\section{Premises and conventions}

A pinch is a plasma column compressed by the magnetic field of its own axial current. We use SI units and right-handed cylindrical coordinates $(r,\varphi,z)$. A dot denotes a time derivative, and $\mu_0$ is the vacuum permeability. The model rests on five premises.

\begin{enumerate}
\item[P1.] \emph{Geometry.} Two fixed plane electrodes at $z=0$ and $z=l$ are joined at $r=b$ by a fixed coaxial return conductor. The column spans the electrodes, slides on them without friction and remains a circular cylinder of radius $R(t)$. It contracts from $R(0)=r_0$ to $R(t_c)=a$, with $0<a<r_0<b$. A generator sits in a narrow annular gap of the return conductor and adds no inductance.
\item[P2.] \emph{Current.} The current $I$ is distributed with axial symmetry. It flows along $+z$ in a surface layer of the column, whose thickness is taken to zero, and returns through the electrodes and the outer conductor. The interior of the column is free of magnetic field, and the region $R<r<b$ is vacuum.
\item[P3.] \emph{Perfect conduction.} In the plasma and in the metal, $\mathbf{E}+\mathbf{v}\times\mathbf{B}=0$, where $\mathbf{v}$ is the local velocity of the conductor.
\item[P4.] \emph{Magnetoquasistatic fields.} The displacement current is dropped from Amp\`ere's law. Correspondingly, the field energy density is $B^2/(2\mu_0)$ and the force density is $\mathbf{J}\times\mathbf{B}$, with $\mathbf{J}$ the current density.
\item[P5.] \emph{Constant current.} The generator holds $I$ fixed during the contraction.
\end{enumerate}

The terminal voltage $V$ is counted so that $VI$ is the power leaving the generator. Three energies enter the balance: the electrical energy $W_{\mathrm{el}}$ delivered by the generator, the mechanical work $W$ done by the magnetic force on the plasma, and the change $\Delta U$ of the magnetic field energy. We compute each from its own law, so that conservation of energy becomes a check on the three results.

\begin{quote}
\textbf{Predict.} What fraction of $W_{\mathrm{el}}$ becomes mechanical work? Does the fraction depend on how fast the column contracts? Write down a guess before reading on.
\end{quote}

\section{The field and the inductance}

Apply Amp\`ere's law to a circle of radius $r$ about the axis. By P2 the field is azimuthal and has the same magnitude all round the circle. For $R<r<b$ the circle encloses the whole current, so $2\pi rB=\mu_0I$ and
\begin{equation}
\mathbf{B}=B(r)\,\hat{\boldsymbol{\varphi}},\qquad B(r)=\frac{\mu_0I}{2\pi r}\qquad (R<r<b).
\label{eq:field}
\end{equation}
Inside the column and outside the return conductor the net enclosed current is zero, and so is the field.

\begin{quote}
\textbf{Predict.} The column shrinks at fixed current. Does the field change at a fixed point of the vacuum region? Does the flux linked by the circuit change?
\end{quote}

Equation~\eqref{eq:field} does not contain $R$, so the field at a point already in the vacuum stays the same. The flux grows nevertheless, because the region that holds field extends inward. Through the rectangle $R<r<b$, $0<z<l$, with normal $\hat{\boldsymbol{\varphi}}$, the flux is
\begin{equation}
\Phi=l\int_R^b\frac{\mu_0I}{2\pi r}\,dr=LI,\qquad L(R)=\frac{\mu_0l}{2\pi}\ln\frac{b}{R}.
\label{eq:L}
\end{equation}
This defines the inductance $L$. Write $L_0=L(r_0)$ and $L_1=L(a)$. Since $b$ and $l$ are fixed, the rate of change and the total change of $L$ are
\begin{equation}
\dot L=-\frac{\mu_0l}{2\pi}\frac{\dot R}{R},\qquad \Delta L=L_1-L_0=\frac{\mu_0l}{2\pi}\ln\frac{r_0}{a}.
\label{eq:dL}
\end{equation}
Contraction means $\dot R<0$ and hence $\dot L>0$. The radius of the return conductor has cancelled from both expressions.

\section{The electrical energy}

\begin{quote}
\textbf{Predict.} The circuit has no resistance and its current is constant. Must the generator supply a voltage?
\end{quote}

Take a closed loop that follows the current: up the surface of the column, outward along the upper electrode, down the return conductor and across the generator, and inward along the lower electrode. Let the side on the column move with the plasma. By the right-hand rule this loop has the normal $\hat{\boldsymbol{\varphi}}$ and links the flux $\Phi$ of Eq.~\eqref{eq:L}. Faraday's law for a moving loop with line element $d\mathbf{s}$ reads
\begin{equation}
\oint(\mathbf{E}+\mathbf{v}\times\mathbf{B})\cdot d\mathbf{s}=-\frac{d\Phi}{dt}.
\label{eq:faraday}
\end{equation}
By P3 the integrand vanishes along every conductor. What remains is the generator gap, which the loop crosses from the negative to the positive terminal, so that it contributes $-V$. Therefore
\begin{equation}
V=\frac{d(LI)}{dt}=L\dot I+I\dot L.
\label{eq:V}
\end{equation}
With P5 the first term is zero, and Eq.~\eqref{eq:dL} gives
\begin{equation}
V=I\dot L=-\frac{\mu_0lI}{2\pi}\frac{\dot R}{R}.
\label{eq:Vconst}
\end{equation}
The generator must thus supply a positive voltage for as long as the column contracts. Its power is $VI=I^2\dot L$, and the constant $I^2$ can be taken out of the time integral:
\begin{equation}
W_{\mathrm{el}}=\int_0^{t_c}I^2\dot L\,dt=I^2\Delta L=\frac{\mu_0lI^2}{2\pi}\ln\frac{r_0}{a}.
\label{eq:Wel}
\end{equation}
A faster contraction needs a higher voltage for a shorter time, and the integral depends on the end radii and not on the history between them.

\section{The force and the mechanical work}

\begin{quote}
\textbf{Predict.} A current $I$ of length $l$ in a perpendicular external field $B$ feels the force $IlB$. Is the inward force on the column $IlB(R)$? Consider which field the inner part of the current layer feels.
\end{quote}

Give the layer a finite thickness for the moment, and let $i(r)$ be the current enclosed within radius $r$. It rises from $0$ at the inner face of the layer to $I$ at the outer face. A ring of width $dr$ carries $di=2\pi rJ_z\,dr$, and Amp\`ere's law gives the field within the layer:
\begin{equation}
J_z=\frac{1}{2\pi r}\frac{di}{dr},\qquad B_\varphi=\frac{\mu_0\,i}{2\pi r}.
\label{eq:layer}
\end{equation}
Because $\hat{\mathbf{z}}\times\hat{\boldsymbol{\varphi}}=-\hat{\mathbf{r}}$, the force density is $-J_zB_\varphi\hat{\mathbf{r}}$, which points inward. Let $F$ be the inward component summed over the whole layer:
\begin{equation}
F=l\int J_zB_\varphi\,2\pi r\,dr=\frac{\mu_0l}{2\pi}\int\frac{i}{r}\frac{di}{dr}\,dr.
\label{eq:Fint}
\end{equation}
As the thickness goes to zero, the factor $1/r$ tends to $1/R$ throughout the layer. The remaining integral is $\int_0^I i\,di=I^2/2$, whatever the profile, and so
\begin{equation}
F=\frac{\mu_0lI^2}{4\pi R}=\frac12\,IlB(R).
\label{eq:F}
\end{equation}
The force is half of $IlB(R)$: averaged over the current, the field in the layer is the mean of zero inside and $B(R)$ outside. Division by the surface area $2\pi Rl$ gives the magnetic pressure
\begin{equation}
p=\frac{F}{2\pi Rl}=\frac{\mu_0I^2}{8\pi^2R^2}=\frac{B(R)^2}{2\mu_0}.
\label{eq:p}
\end{equation}

\begin{quote}
\textbf{Predict.} The force grows as $1/R$. Which stage yields more work, the contraction from $r_0$ to $r_0/2$, or the one from $r_0/2$ to $r_0/4$?
\end{quote}

Each element of the layer moves radially, along the force that acts on it, so the powers of all elements add up to $P=-F\dot R$. Comparison of Eq.~\eqref{eq:F} with Eq.~\eqref{eq:dL} shows that
\begin{equation}
P=-\frac{\mu_0lI^2}{4\pi}\frac{\dot R}{R}=\frac12I^2\dot L.
\label{eq:P}
\end{equation}
At constant current the work is
\begin{equation}
W=\int_0^{t_c}P\,dt=\frac{\mu_0lI^2}{4\pi}\int_a^{r_0}\frac{dR}{R}=\frac{\mu_0lI^2}{4\pi}\ln\frac{r_0}{a}.
\label{eq:W}
\end{equation}
The two stages yield the same work, $(\mu_0lI^2/4\pi)\ln2$. In the second stage the force at corresponding points is twice as large and the distance is half as long.

\section{The equal split}

\begin{quote}
\textbf{Predict.} The work in Eq.~\eqref{eq:W} is half of the energy in Eq.~\eqref{eq:Wel}, and nothing in the circuit has resistance. Where is the other half?
\end{quote}

Integrate the field energy density over the vacuum region, using Eq.~\eqref{eq:field}:
\begin{equation}
U=\int_R^b\frac{B(r)^2}{2\mu_0}\,2\pi rl\,dr=\frac{\mu_0lI^2}{4\pi}\ln\frac{b}{R}=\frac12LI^2.
\label{eq:U}
\end{equation}
At constant current the change is $\Delta U=\frac12I^2\Delta L$. Together with Eqs.~\eqref{eq:Wel} and \eqref{eq:W}, this gives the result under P1--P5:
\begin{equation}
\boxed{\;W=\Delta U=\frac12W_{\mathrm{el}}=\frac{\mu_0lI^2}{4\pi}\ln\frac{r_0}{a}\;}
\label{eq:result}
\end{equation}
The three separately computed energies satisfy $W_{\mathrm{el}}=W+\Delta U$, as conservation of energy requires. The split also holds at each instant, since $P=\dot U=\frac12I^2\dot L=\frac12VI$. No equation of motion was used, so the fraction $1/2$ is independent of the mass of the column, of its internal pressure and of its speed.

\section{The same split at the moving surface}

\begin{quote}
\textbf{Predict.} The field energy density at a fixed point of the vacuum is constant in time. How much of the generator's power must then arrive at the surface of the column?
\end{quote}

All of it must arrive, because the vacuum region it crosses neither stores additional energy nor dissipates any. The Poynting vector $\mathbf{S}=\mathbf{E}\times\mathbf{B}/\mu_0$ confirms this. Across a surface moving with velocity $\mathbf{v}=\dot R\,\hat{\mathbf{r}}$, Faraday's law makes the tangential part of $\mathbf{E}+\mathbf{v}\times\mathbf{B}$ continuous, and by P3 it vanishes on the plasma side. Just outside the column we therefore have
\begin{equation}
E_z=-\dot R\,B(R),\qquad S_r=-\frac{E_zB(R)}{\mu_0}=\dot R\,\frac{B(R)^2}{\mu_0}.
\label{eq:S}
\end{equation}
For $\dot R<0$ the energy flows inward. Let $\Gamma=-2\pi Rl\dot R$ be the volume that the column vacates per unit time. The power entering a fixed cylinder that momentarily lies just outside the column is
\begin{equation}
-2\pi Rl\,S_r=\frac{B(R)^2}{\mu_0}\,\Gamma=-\frac{\mu_0lI^2}{2\pi}\frac{\dot R}{R}=VI,
\label{eq:flux}
\end{equation}
where the last step uses Eq.~\eqref{eq:Vconst}. This power has two tasks. Filling the vacated volume with field takes $\Gamma B(R)^2/(2\mu_0)$, and pushing the surface inward takes $p\Gamma$. By Eq.~\eqref{eq:p} these are equal. The split is equal because the pressure of the azimuthal field on the column equals its energy density.

\section{The role of constant current}

\begin{quote}
\textbf{Predict.} Drop P5 and let the current fall during the contraction. Is the work now more or less than half of the electrical energy delivered?
\end{quote}

Amp\`ere's law under P4 contains no time derivative, so Eqs.~\eqref{eq:L}, \eqref{eq:P} and \eqref{eq:U} hold with the instantaneous current. Equation~\eqref{eq:V} was derived without P5. Hence
\begin{equation}
VI=I^2\dot L+LI\dot I,\qquad \dot U=\frac12I^2\dot L+LI\dot I,\qquad P=\frac12I^2\dot L.
\label{eq:general}
\end{equation}
The power $I^2\dot L$ delivered through the changing inductance is still shared equally between plasma and field. The additional term $LI\dot I$ belongs entirely to the field. Integration over time gives
\begin{equation}
W_{\mathrm{el}}-2W=\int_0^{t_c}LI\dot I\,dt.
\label{eq:excess}
\end{equation}
If the magnitude of the current falls throughout, the right side is negative and $W>W_{\mathrm{el}}/2$. If it rises throughout, $W<W_{\mathrm{el}}/2$.

For a definite case, replace the generator by a fixed lossless inductor $L_x$ that carries the current $I_0$ at $t=0$. Its terminal voltage is $V=-L_x\dot I$, so Eq.~\eqref{eq:V} says that $(L_x+L)I$ is constant. With $\Lambda=L_x+L_0$, the current and its final value $I_1$ are
\begin{equation}
I=\frac{\Lambda I_0}{L_x+L},\qquad I_1=\frac{\Lambda I_0}{\Lambda+\Delta L}.
\label{eq:droop}
\end{equation}
The work follows by integrating $\frac12I^2\,dL$:
\begin{equation}
W_x=\frac{\Lambda^2I_0^2}{2}\int_{L_0}^{L_1}\frac{dL}{(L_x+L)^2}=\frac12I_0^2\Delta L\,\frac{\Lambda}{\Lambda+\Delta L}.
\label{eq:Wx}
\end{equation}
The electrical energy delivered is the energy that the inductor loses:
\begin{equation}
W_{\mathrm{el},x}=\frac12L_x\left(I_0^2-I_1^2\right)=\frac12L_xI_0^2\,\frac{\Delta L\,(2\Lambda+\Delta L)}{(\Lambda+\Delta L)^2}.
\label{eq:Welx}
\end{equation}
Their ratio is
\begin{equation}
\frac{W_x}{W_{\mathrm{el},x}}=\frac{\Lambda}{L_x}\cdot\frac{\Lambda+\Delta L}{2\Lambda+\Delta L}.
\label{eq:share}
\end{equation}
The first factor exceeds $1$ and the second exceeds $1/2$, in agreement with Eq.~\eqref{eq:excess}. As $L_x\to\infty$ at fixed geometry, the current becomes constant, the ratio tends to $1/2$, and Eq.~\eqref{eq:result} is recovered.

\section{What the work does to the column}

Restore P5. By the first law of thermodynamics, $W$ is the sum of the column's gain in kinetic energy, its gain in internal energy (including ionization and excitation) and the energy it loses by radiation and heat conduction. Suppose that the column starts at rest, receives no energy besides $W$, and ends with no less internal energy than it had at the start. Then none of these terms is negative, and the radiated energy obeys
\begin{equation}
W_{\mathrm{rad}}\le W=\frac12W_{\mathrm{el}}.
\label{eq:bound}
\end{equation}

A time scale and a voltage require an equation of motion, and so one further premise.

\begin{enumerate}
\item[P6.] \emph{Thin shell.} The whole mass, $m$ per unit length, moves with the current layer. It starts from rest at $r_0$, meets no pressure from inside and takes up all the work as kinetic energy. The motion is followed until the shell reaches $R=a$.
\end{enumerate}

\begin{quote}
\textbf{Predict.} At fixed current and fixed end radii, the mass is made four times as large. What happens to the work, the final speed and the contraction time?
\end{quote}

Newton's law is $ml\ddot R=-F$. Multiply it by $\dot R$, insert Eq.~\eqref{eq:F} and integrate from rest:
\begin{equation}
\frac12m\dot R^2=\frac{\mu_0I^2}{4\pi}\ln\frac{r_0}{R}.
\label{eq:kinetic}
\end{equation}
The inward root is
\begin{equation}
\dot R=-u\sqrt{\ln\frac{r_0}{R}},\qquad u=\sqrt{\frac{\mu_0I^2}{2\pi m}}.
\label{eq:speed}
\end{equation}
To find the time, substitute $R=r_0e^{-\xi^2}$. Then $\dot R=-u\xi$ and $dR=-2\xi r_0e^{-\xi^2}d\xi$, so $dt=(2r_0/u)\,e^{-\xi^2}d\xi$. With $\xi_a=\sqrt{\ln(r_0/a)}$ and the definition of the error function,
\begin{equation}
t_c=\frac{2r_0}{u}\int_0^{\xi_a}e^{-\xi^2}d\xi=\frac{\sqrt{\pi}\,r_0}{u}\,\mathrm{erf}(\xi_a).
\label{eq:time}
\end{equation}
The speed on arrival at $R=a$ and the voltage at that instant, from Eq.~\eqref{eq:Vconst}, are
\begin{equation}
v_a=u\,\xi_a,\qquad V_a=\frac{\mu_0lI}{2\pi}\frac{v_a}{a}.
\label{eq:arrival}
\end{equation}
Four times the mass halves $u$. The final speed and the voltage are halved, the time is doubled, and the work stays the same.

\section{Numerical illustration: a lithium plasma focus}

Model the radial contraction in a lithium dense plasma focus source by P1--P6, at a given current of 50 kA. The assumed parameters are a length $l$ of 3 mm, an initial radius $r_0$ of 2 mm, a final radius $a$ of 0.2 mm, a return radius $b$ of 10 mm and a mass per unit length $m$ of 0.1 mg/m. The mass of a lithium atom is given as 6.94 amu. All results below are those of this model.

Equations~\eqref{eq:field}, \eqref{eq:L}, \eqref{eq:p} and \eqref{eq:U} give the initial and final states:
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $R=r_0$ & $R=a$ \\
\hline
Surface field (T) & 5 & 50 \\
Magnetic pressure (MPa) & 9.95 & 995 \\
Inductance (nH) & 0.966 & 2.35 \\
Field energy (J) & 1.207 & 2.934 \\
\hline
\end{tabular}
\end{center}

\begin{quote}
\textbf{Predict.} From the last row of the table alone, find the work done on the plasma and the energy supplied by the generator.
\end{quote}

The field energy rises by 1.73 J, so by Eq.~\eqref{eq:result} the work is the same amount and the generator supplies twice as much. Directly, the inductance grows by 1.38 nH, and Eq.~\eqref{eq:Wel} gives an electrical energy of 3.45 J. In Eq.~\eqref{eq:W} the prefactor $\mu_0lI^2/(4\pi)$ is 0.750 J and the logarithm is 2.30, which gives a mechanical work of 1.73 J.

By Eqs.~\eqref{eq:time} and \eqref{eq:arrival}, the shell reaches the final radius after 48.5 ns with a speed of 107 km/s. To hold the current at that instant the generator must supply 16.1 kV.

The shell contains $ml/m_{\mathrm{Li}}$ atoms, where $m_{\mathrm{Li}}$ is the atomic mass, so the work per atom is 414 eV. A photon of the given extreme-ultraviolet wavelength $\lambda$ of 13.5 nm carries the energy $hc/\lambda$, which is 91.8 eV; here $h$ is Planck's constant and $c$ the speed of light. If the kinetic energy is later converted to radiation under the conditions of Eq.~\eqref{eq:bound}, the mean yield is at most 4.51 such photons per lithium atom.

If an inductor $L_x$ of assumed value 30 nH, carrying the same initial current, drives this contraction, Eq.~\eqref{eq:droop} gives a final current of 47.9 kA. The work is then 1.65 J out of 3.13 J delivered, a share of 0.527. At the constant current of 50 kA the share is $1/2$: of the 3.45 J delivered, 1.73 J goes to the lithium plasma and 1.73 J to the magnetic field.

Equation~\eqref{eq:share} connects the inductor drive to the equal split, and the figure shows this share against $L_x$ for final radii of 1, 0.2 and 0.02 mm, with $l$ = 3 mm, $r_0$ = 2 mm and $b$ = 10 mm held fixed. The share is larger for a deeper contraction, always lies above $1/2$, and approaches $1/2$ as $L_x$ grows and the current becomes constant. For the smallest inductors it exceeds $1$: the field around the column then loses energy and supplies part of the work.

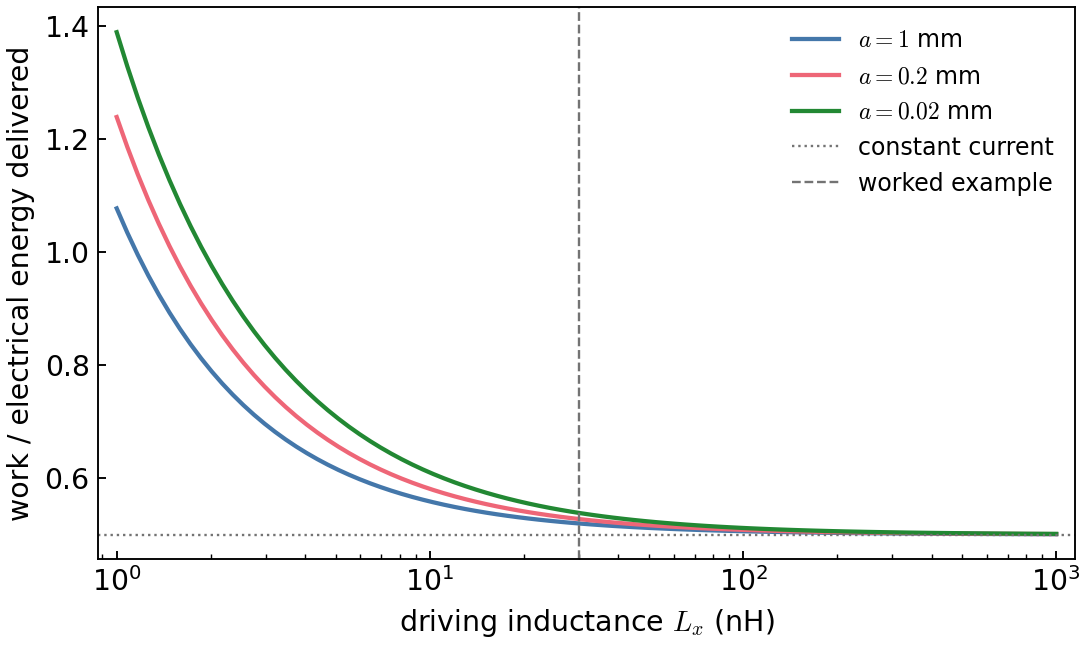

